\section*{Silicon etch rate peaks at less oxygen than fluorine density}

\textbf{Conventions.} The feed consists of SF$_6$ and O$_2$, and $y$ is the molar fraction of O$_2$, with $0\le y<1$. The densities of atomic fluorine and atomic oxygen above the silicon are $n_F(y)>0$ and $n_O(y)\ge 0$, and $r=n_O/n_F$. The silicon etch rate is $R$. Primes denote derivatives with respect to the stated argument.

\textbf{Result.} Let the etch rate be
\begin{equation}
R=\frac{k\,n_F}{1+B\,r},\qquad k>0,\quad B>0, \label{rate}
\end{equation}
with $k$ and $B$ independent of $y$. Let $n_F$ and $r$ be differentiable, let $n_F$ have its single maximum at an interior point $y_F$, and let $r$ increase strictly with $y$, with $r'(y_F)>0$. Then $R$ attains its maximum, and every point $y_R$ where it does so satisfies
\begin{equation}
y_R<y_F. \label{main}
\end{equation}

Problem 1 derives the rate law, Problem 2 proves the result, and Problem 3 shows why the slope of $r$ enters the premises. Problems 4 to 6 supply a radical balance that meets the premises, and Problem 7 evaluates it for silicon in an SF$_6$/O$_2$ plasma.

\subsection*{Problem 1. Rate law from a site balance}

A fraction $\theta$ of the silicon surface sites is blocked by oxygen. Oxygen atoms block open sites at the rate $a_O n_O(1-\theta)$ per site, and fluorine atoms clear blocked sites at the rate $a_F n_F\theta$. Fluorine removes silicon from open sites, so that $R=k\,n_F(1-\theta)$. The coefficients are positive and independent of $y$. Show that the steady state gives \eqref{rate} with $B=a_O/a_F$.

\textbf{Solution.} In the steady state blocking and clearing balance:
\begin{equation}
a_O n_O(1-\theta)=a_F n_F\theta .
\end{equation}
Division by $a_F n_F(1-\theta)$ gives $\theta/(1-\theta)=Br$. Since $1/(1-\theta)=1+\theta/(1-\theta)$, the open fraction is
\begin{equation}
1-\theta=\frac{1}{1+Br}.
\end{equation}
Insertion into $R=k\,n_F(1-\theta)$ yields \eqref{rate}. The etch rate thus depends on oxygen in two ways: through the supply $n_F$ and through the open fraction, which falls as $r$ rises.

\subsection*{Problem 2. The maximum of the rate lies below $y_F$}

Prove \eqref{main} under the premises of the result.

\textbf{Solution.} First take $y>y_F$. Then $n_F(y)<n_F(y_F)$, because the maximum is single, and $r(y)>r(y_F)$, because $r$ increases. The numerator of \eqref{rate} is smaller than at $y_F$ and the denominator is larger, so
\begin{equation}
R(y)<R(y_F)\qquad (y>y_F).
\end{equation}
No maximum of $R$ lies above $y_F$.

Next take $y=y_F$. The logarithmic derivative of \eqref{rate} is
\begin{equation}
\frac{R'}{R}=\frac{n_F'}{n_F}-\frac{B\,r'}{1+Br}. \label{logder}
\end{equation}
At the interior maximum $n_F'(y_F)=0$, hence
\begin{equation}
\frac{R'(y_F)}{R(y_F)}=-\frac{B\,r'(y_F)}{1+B\,r(y_F)}<0 .
\end{equation}
Points just below $y_F$ therefore have a larger rate than $y_F$ itself.

Finally, $R$ is continuous on the closed interval $[0,y_F]$ and attains a maximum there. By the second step this maximum is not at $y_F$, and by the first step no point beyond $y_F$ exceeds it. This proves \eqref{main}.

The proof leaves open whether $y_R$ is interior or equal to zero. Problem 6 decides this for a definite balance.

\subsection*{Problem 3. The slope of $r$ at $y_F$}

Show by an example that strict increase of $r$ without $r'(y_F)>0$ does not suffice for \eqref{main}.

\textbf{Solution.} Put $t=y-\tfrac12$, $B=1$, and
\begin{equation}
n_F=N(1-t^2),\qquad r=1+t^3,
\end{equation}
with a constant $N>0$. Here $n_F$ has its single maximum at $y_F=\tfrac12$, and $r$ increases strictly, but $r'(y_F)=0$. The rate and its derivative are
\begin{equation}
R=kN\,\frac{1-t^2}{2+t^3},\qquad
\frac{dR}{dt}=-kN\,\frac{t\,(4+3t-t^3)}{(2+t^3)^2}.
\end{equation}
For $|t|\le\tfrac12$ the bracket $4+3t-t^3$ is positive. The rate rises for $t<0$ and falls for $t>0$, so its maximum is at $y_F$.

\subsection*{Problem 4. Radical balances in SF$_6$ and O$_2$}

Consider a well-mixed plasma with the following steps, where each rate is a number of events per volume and time:
\begin{center}
\begin{tabular}{ll}
Step & Rate\\
\hline
$e+\mathrm{SF_6}\to \mathrm{SF_5}+\mathrm{F}+e$ & $G_S(1-y)$\\
$e+\mathrm{SF_6}\to \mathrm{SF_4}+2\mathrm{F}+e$ & $\beta G_S(1-y)$\\
$e+\mathrm{O_2}\to 2\mathrm{O}+e$ & $G_O\,y$\\
$\mathrm{SF_5}+\mathrm{F}\to \mathrm{SF_6}$ & $k_r n_x n_F$\\
$\mathrm{SF_5}+\mathrm{O}\to \mathrm{SOF_4}+\mathrm{F}$ & $k_o n_x n_O$\\
\end{tabular}
\end{center}
Here $n_x$ is the density of SF$_5$. Atomic fluorine and oxygen are also lost at the first-order rates $\nu_F n_F$ and $\nu_O n_O$. All coefficients are positive and independent of $y$. The parent gases keep their feed densities, SF$_4$ and SOF$_4$ take no further part, SF$_5$ leaves through the two listed reactions, and the consumption of radicals by the silicon is left out of the balances. Define
\begin{equation}
\kappa=\frac{k_o}{k_r},\quad \sigma=\frac{G_S}{G_O},\quad \rho=\frac{\nu_O}{\nu_F},\quad u(r)=\frac{\kappa r}{1+\kappa r}.
\end{equation}
Show that in the steady state
\begin{equation}
n_F=\frac{2G_S}{\nu_F}(1-y)(\beta+u), \label{nF}
\end{equation}
\begin{equation}
\frac{y}{1-y}=g(r),\qquad g(r)=\sigma\left[\frac u2+\rho r(\beta+u)\right], \label{yr}
\end{equation}
and that $r$ increases from zero without bound as $y$ runs from 0 towards 1, with $dr/dy>0$.

\textbf{Solution.} The balance of SF$_5$ is
\begin{equation}
G_S(1-y)=n_x(k_r n_F+k_o n_O).
\end{equation}
The share of SF$_5$ that reacts with oxygen is $k_on_O/(k_rn_F+k_on_O)=u$. Therefore
\begin{equation}
k_o n_x n_O=G_S(1-y)u,\qquad k_r n_x n_F=G_S(1-y)(1-u).
\end{equation}
Fluorine gains one atom from the first step, two from the second and one from the reaction of SF$_5$ with oxygen. It loses one atom in recombination. Its balance reads
\begin{equation}
\nu_F n_F=G_S(1-y)\left[1+2\beta+u-(1-u)\right]=2G_S(1-y)(\beta+u),
\end{equation}
which is \eqref{nF}. The balance of oxygen is
\begin{equation}
2G_O\,y=\nu_O n_O+G_S(1-y)u .
\end{equation}
With $n_O=r n_F$ and \eqref{nF}, the first term on the right equals $2\rho r\,G_S(1-y)(\beta+u)$. Division by $2G_O(1-y)$ gives \eqref{yr}.

Since $u'(r)=\kappa/(1+\kappa r)^2$, the derivative of $g$ is
\begin{equation}
g'(r)=\sigma\left[\frac{\kappa\left(\tfrac12+\rho r\right)}{(1+\kappa r)^2}+\rho(\beta+u)\right]>0 .
\end{equation}
Moreover $g(0)=0$, and $g$ grows without bound. Each $y$ in $[0,1)$ thus belongs to one $r\ge0$. From $y=g/(1+g)$ follows $dr/dy=(1+g)^2/g'>0$. The premise on $r$ in the result is met at every $y$.

\subsection*{Problem 5. The maximum of the fluorine density}

Put $s=\sigma\rho$, $\delta=1-\sigma\beta/2$ and
\begin{equation}
p=\frac{1+\sigma/2}{1+\beta},\qquad q=\frac{\delta}{1+\beta},\qquad c=(1+\beta)\kappa .
\end{equation}
Show that
\begin{equation}
n_F=\frac{2G_S}{\nu_F}\,\frac{1}{H(r)},\qquad H(r)=p+\frac{q}{\beta+cr}+s r, \label{H}
\end{equation}
and that $n_F$ has a single interior maximum if and only if $\kappa\delta>s\beta^2$. Its position is
\begin{equation}
r_F=\frac{1}{c}\left(\sqrt{\frac{\kappa\delta}{s}}-\beta\right),\qquad y_F=\frac{g(r_F)}{1+g(r_F)}. \label{rF}
\end{equation}

\textbf{Solution.} By \eqref{yr}, $1-y=1/(1+g)$, so \eqref{nF} gives
\begin{equation}
H=\frac{1+g}{\beta+u}=\frac{1+\sigma u/2}{\beta+u}+s r
=\frac{1+(1+\sigma/2)\kappa r}{\beta+cr}+s r .
\end{equation}
Division of the linear numerator by the linear denominator leaves the quotient $p$ and the remainder $1-p\beta=q$, which is \eqref{H}. Because $qc=\kappa\delta$,
\begin{equation}
H'(r)=s-\frac{\kappa\delta}{(\beta+cr)^2}.
\end{equation}
If $\kappa\delta>s\beta^2$, then $H'(0)<0$, and $H'$ increases strictly towards $s>0$. It has one zero, given by \eqref{rF}, where $H$ is smallest and $n_F$ largest. If $\kappa\delta\le s\beta^2$, then $H'(r)>0$ for all $r>0$, and $n_F$ is largest at $y=0$. Since $r$ and $y$ increase together, the statements carry over from $r$ to $y$.

The maximum arises from two opposed effects in \eqref{nF}: oxygen raises $u$, because it removes SF$_5$ that would bind fluorine, and it lowers the SF$_6$ share $1-y$.

\subsection*{Problem 6. The maximum of the etch rate}

Let $\kappa\delta>s\beta^2$. Show that the rate \eqref{rate} has a single maximum, and that it is interior if and only if
\begin{equation}
B<B_c=\frac{\kappa\delta}{\beta}-s\beta . \label{Bc}
\end{equation}
Show that its position $r_R$ is then the positive root of
\begin{equation}
\frac{\kappa\delta-q\beta B}{(\beta+cr)^2}=s+pB+2sB\,r, \label{root}
\end{equation}
and that it moves to lower oxygen fraction as $B$ grows.

\textbf{Solution.} By \eqref{H}, $R$ is proportional to $1/J$ with $J(r)=(1+Br)H(r)$. The identity
\begin{equation}
\frac{1+Br}{\beta+cr}=\frac Bc+\frac{1-B\beta/c}{\beta+cr}
\end{equation}
and $qc=\kappa\delta$ give
\begin{equation}
J'(r)=s+pB+2sB\,r-\frac{\kappa\delta-q\beta B}{(\beta+cr)^2}. \label{Jp}
\end{equation}
Since $H(0)=1/\beta$, the value at the origin is
\begin{equation}
J'(0)=H'(0)+B\,H(0)=\frac{B-B_c}{\beta}.
\end{equation}

\emph{Case $B<B_c$.} Here $J'(0)<0$, so $\kappa\delta-q\beta B$ must be positive. Then \eqref{Jp} increases strictly and without bound, and has one zero, which is \eqref{root}. There $J$ is smallest and $R$ largest.

\emph{Case $B\ge B_c$.} Here $J'(0)\ge0$. If $\kappa\delta-q\beta B>0$, then $J'$ increases strictly and is positive for $r>0$. If $\kappa\delta-q\beta B\le0$, all terms of \eqref{Jp} are non-negative and the first is positive. In both situations $R$ falls from $y=0$ on, and its maximum is at $y_R=0$.

For the dependence on $B$, write
\begin{equation}
\frac{J'(r)}{1+Br}=H'(r)+\frac{B}{1+Br}\,H(r).
\end{equation}
At fixed $r$ the right side increases strictly with $B$. At the root for one value of $B$ it is therefore positive for a larger value, so the root for the larger value lies at smaller $r$, and hence at smaller $y$.

\subsection*{Problem 7. Silicon in an SF$_6$/O$_2$ plasma}

A model plasma at a pressure of 4 Pa and a gas temperature of 300 K etches silicon. The following parameters are assumed:
\begin{itemize}
\item electron density $n_e$: 10¹⁰ cm$^{-3}$;
\item rate coefficient $k_S$ of the SF$_5$ channel: 4 × 10⁻¹¹ cm$^3$/s, and $k_D$ of O$_2$ dissociation: 2 × 10⁻¹¹ cm$^3$/s;
\item branching ratio $\beta$: 0.25;
\item $k_r$: 10⁻¹¹ cm$^3$/s, and $k_o$: 4 × 10⁻¹¹ cm$^3$/s;
\item $\nu_F$: 20 s$^{-1}$, and $\nu_O$: 20 s$^{-1}$;
\item blocking parameter $B$: 4, with 1 and 8 for comparison.
\end{itemize}
Find the oxygen fractions at which the fluorine density and the etch rate are largest.

\textbf{Solution.} With the ideal-gas density $N_0=P/(k_BT)$ at pressure $P$, the dissociation rates are
\begin{equation}
G_S=k_S n_e N_0,\qquad G_O=k_D n_e N_0 .
\end{equation}
The density $N_0$ is 9.66 × 10¹⁴ cm$^{-3}$. The ratios are $\sigma=$ 2, $\rho=$ 1 and $\kappa=$ 4, and they give $\delta=$ 0.750. The condition $\kappa\delta>s\beta^2$ holds, so the fluorine density has an interior maximum. Equation \eqref{rF} places it at $r_F=$ 0.195 and
\begin{equation*}
y_F=\text{0.414} .
\end{equation*}
The fluorine density there is 1.56 × 10¹³ cm$^{-3}$, which is 1.61 percent of $N_0$.

The threshold \eqref{Bc} is $B_c=$ 11.5. All three values of $B$ lie below it, so each rate maximum is interior. The roots of \eqref{root}, converted by $y_R=g(r_R)/(1+g(r_R))$, are:
\begin{center}
\begin{tabular}{lllll}
$B$ & $r_R$ & $y_R$ & $R(y_R)/R(y_F)$ & $R(y_R)/R(0)$\\
\hline
1 & 0.117 & 0.312 & 1.04 & 1.40\\
4 & 0.0520 & 0.178 & 1.27 & 1.15\\
8 & 0.0184 & 0.0743 & 1.63 & 1.03\\
\end{tabular}
\end{center}
For $B=$ 4 the etch rate is largest at an oxygen fraction of 0.178, against 0.414 for the fluorine density. At the rate maximum the fluorine density is 86.1 percent of its own maximum, while the open fraction of the silicon surface is 0.828, against 0.562 at $y_F$. The gain in open surface outweighs the loss of fluorine.

The oxygen fraction $y$ is varied in the plot of $n_F$ and $R$, each divided by its value at $y=0$, with $\sigma=$ 2, $\rho=$ 1, $\kappa=$ 4 and $\beta=$ 0.25 held fixed. All three rate curves peak to the left of $y_F$. As $B$ grows from 1 to 8, the peak moves to lower $y$ and rises less above the value without oxygen.

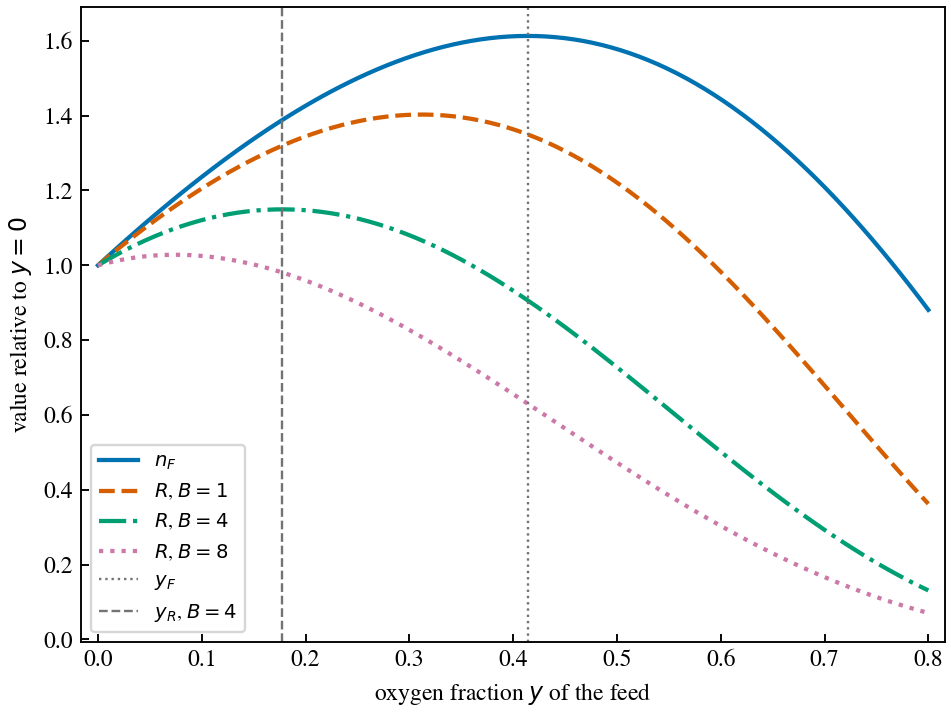

These numbers belong to the model with its assumed parameters. The order $y_R<y_F$ follows from the premises of the result for every $B>0$. In this plasma, a feed tuned to the largest fluorine density contains more oxygen than the feed with the largest silicon etch rate.